Two photons from model silicon colour centres, with lifetimes of 500 and 1000 ns, meet at a balanced beam splitter. Only click pairs separated by at most $w$ are kept. Visibility is the fractional drop in coincidences compared with orthogonal polarisations. The calculation assumes ideal timing and illustrative noise strengths.

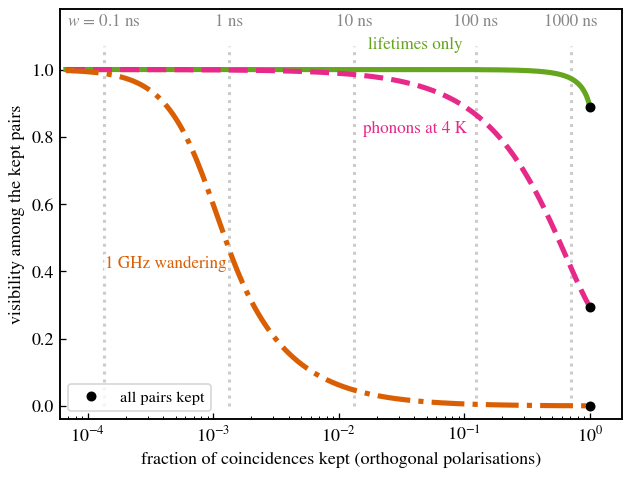

**Leila:** The orange dot sits at zero. Frequency wandering has destroyed the interference, so no choice of $w$ can help.

**Tomás:** I say every pair still interferes. Follow the orange curve from that dot to its left end.

**Leila:** It climbs all the way back. So the dot shows an average over pairs with different phases?

**Tomás:** Yes. A frequency difference needs time between the clicks to build up phase. For 1 GHz full width, the standard deviation is 0.42 GHz, so the typical phase is $2\pi\times0.42\,w\approx2.7$ rad at $w=1$ ns, but only 0.27 rad at 0.1 ns.

**Leila:** Then I'd set 0.1 ns for every source.

**Tomás:** And pay for it each time. Note the orange height at 0.1 ns, then find the dotted line where the magenta curve has fallen about as far.

**Leila:** That window keeps a hundred times as many pairs! So I should set $w by the phase noise, not by the lifetimes.